# Spiral growth of a (111) facet: step parameters from growth data

**Problem.** A screw dislocation meets the (111) facet of a silicon seed in contact with the melt, before the Dash neck. The readings below are made for the exercise and rounded as data are: undercooling $\Delta T_i$, facet growth rate $V_i$, spacing $\lambda_i$ of the spiral's turns.

| $\Delta T$ (K) | $V$ (µm/s) | $\lambda$ (µm) |
|---|---|---|
| 0.2 | 8.6 | 1.04 |
| 0.3 | 18.5 | 0.73 |
| 0.4 | 34.4 | 0.55 |
| 0.5 | 51.9 | 0.42 |

Errors are standard deviations of logarithms: $\sigma_V$ = 3 % and $\sigma_\lambda$ = 3 % per reading, and $\sigma_T$ = 5 % for one calibration factor common to all $\Delta T_i$. All are independent.

Assumed model parameters, taken as free of error: step height $h$ = 0.3 nm, latent heat per volume $L$ = 4 × 10⁹ J/m³, melting temperature $T_m$ = 1700 K.

Find the step free energy per length $\beta$ and the kinetic coefficient $q$.

## Growth law

Premises: uniform $\Delta T=T_m-T>0$; driving free energy per volume $L\Delta T/T_m$; isotropic $\beta$ and $q$; straight-step speed $v=q\Delta T$; a one-armed, steadily rotating spiral.

- A disc of radius $r$ and height $h$ costs $G=2\pi r\beta-\pi r^2hL\Delta T/T_m$. Setting $dG/dr=0$ gives
$$r^*=\frac{\beta T_m}{hL\Delta T}.$$
- Take the spiral as Archimedean, $\rho=a\theta$. Its curvature at the centre is $2/a$. Equating this to $1/r^*$ gives $a=2r^*$, so $\lambda=2\pi a=4\pi r^*$.
- A step passes each point once per time $\lambda/v$ and raises it by $h$:
$$V=\frac{hv}{\lambda}=\frac{q h^2L\,\Delta T^2}{4\pi\beta T_m}.$$

## Check of the exponents

Let bars denote geometric means over the $n=4$ readings, and $x_i=\ln(\Delta T_i/\overline{\Delta T})$. The fitted exponent of $V$ is
$$p=\frac{\sum x_i\ln(V_i/\bar V)}{\sum x_i^2},\qquad \sigma_p=\frac{\sigma_V}{\sqrt{\sum x_i^2}}.$$
The calibration factor cancels in $x_i$. The data give $p$ = 1.98 with $\sigma_p$ = 0.04. The same fit to $\lambda$ gives -0.98 with error 0.04. Both agree with the model's 2 and −1 within one standard error.

The readings of $V$ and $\lambda$ are compared with the model's lines of slope 2 and −1, all as logarithms relative to the geometric means. Both lines are fixed to pass through the origin, where each quantity equals its mean. The points lie close to their lines from $\Delta T$ = 0.2 K to 0.5 K.

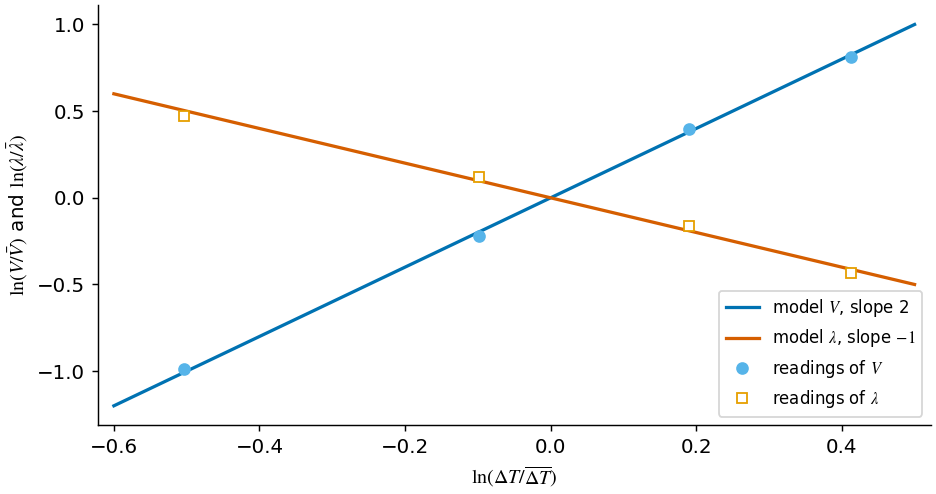

## Inversion

$V$ depends on $q/\beta$, so growth rates alone cannot separate the two; $\lambda$ supplies $\beta$. With the exponents fixed at 2 and −1, least squares in the logarithms gives
$$\beta=\frac{hL\,\bar\lambda\,\overline{\Delta T}}{4\pi T_m},\qquad q=\frac{\bar V\bar\lambda}{h\,\overline{\Delta T}}.$$

## Errors

Differentiate the logarithms:
$$\delta\ln\beta=\delta\ln\bar\lambda+\delta\ln\overline{\Delta T},$$
$$\delta\ln q=\delta\ln\bar V+\delta\ln\bar\lambda-\delta\ln\overline{\Delta T}.$$
Averaging divides the reading variances by $n$, but leaves the common $\sigma_T^2$ unchanged:
$$\sigma_{\ln\beta}^2=\frac{\sigma_\lambda^2}{n}+\sigma_T^2,\qquad \sigma_{\ln q}^2=\frac{\sigma_V^2+\sigma_\lambda^2}{n}+\sigma_T^2,$$
$$\operatorname{cov}(\ln\beta,\ln q)=\frac{\sigma_\lambda^2}{n}-\sigma_T^2.$$
The correlation coefficient is −0.80. For the ratio, $\bar\lambda$ cancels and the calibration error doubles:
$$\sigma_{\ln(q/\beta)}^2=\frac{\sigma_V^2}{n}+4\sigma_T^2,$$
which gives 10 %.

## Result

For the model seed:

- $\beta$ = 1.20 × 10⁻¹¹ J/m, with relative error 5.2 %
- $q$ = 0.150 m/(s K), with relative error 5.4 %

Here $\sigma_T^2$ exceeds $(\sigma_V^2+\sigma_\lambda^2)/n$, so calibration contributes the larger part of both variances. As $n\to\infty$ under the same calibration, both errors tend to $\sigma_T$.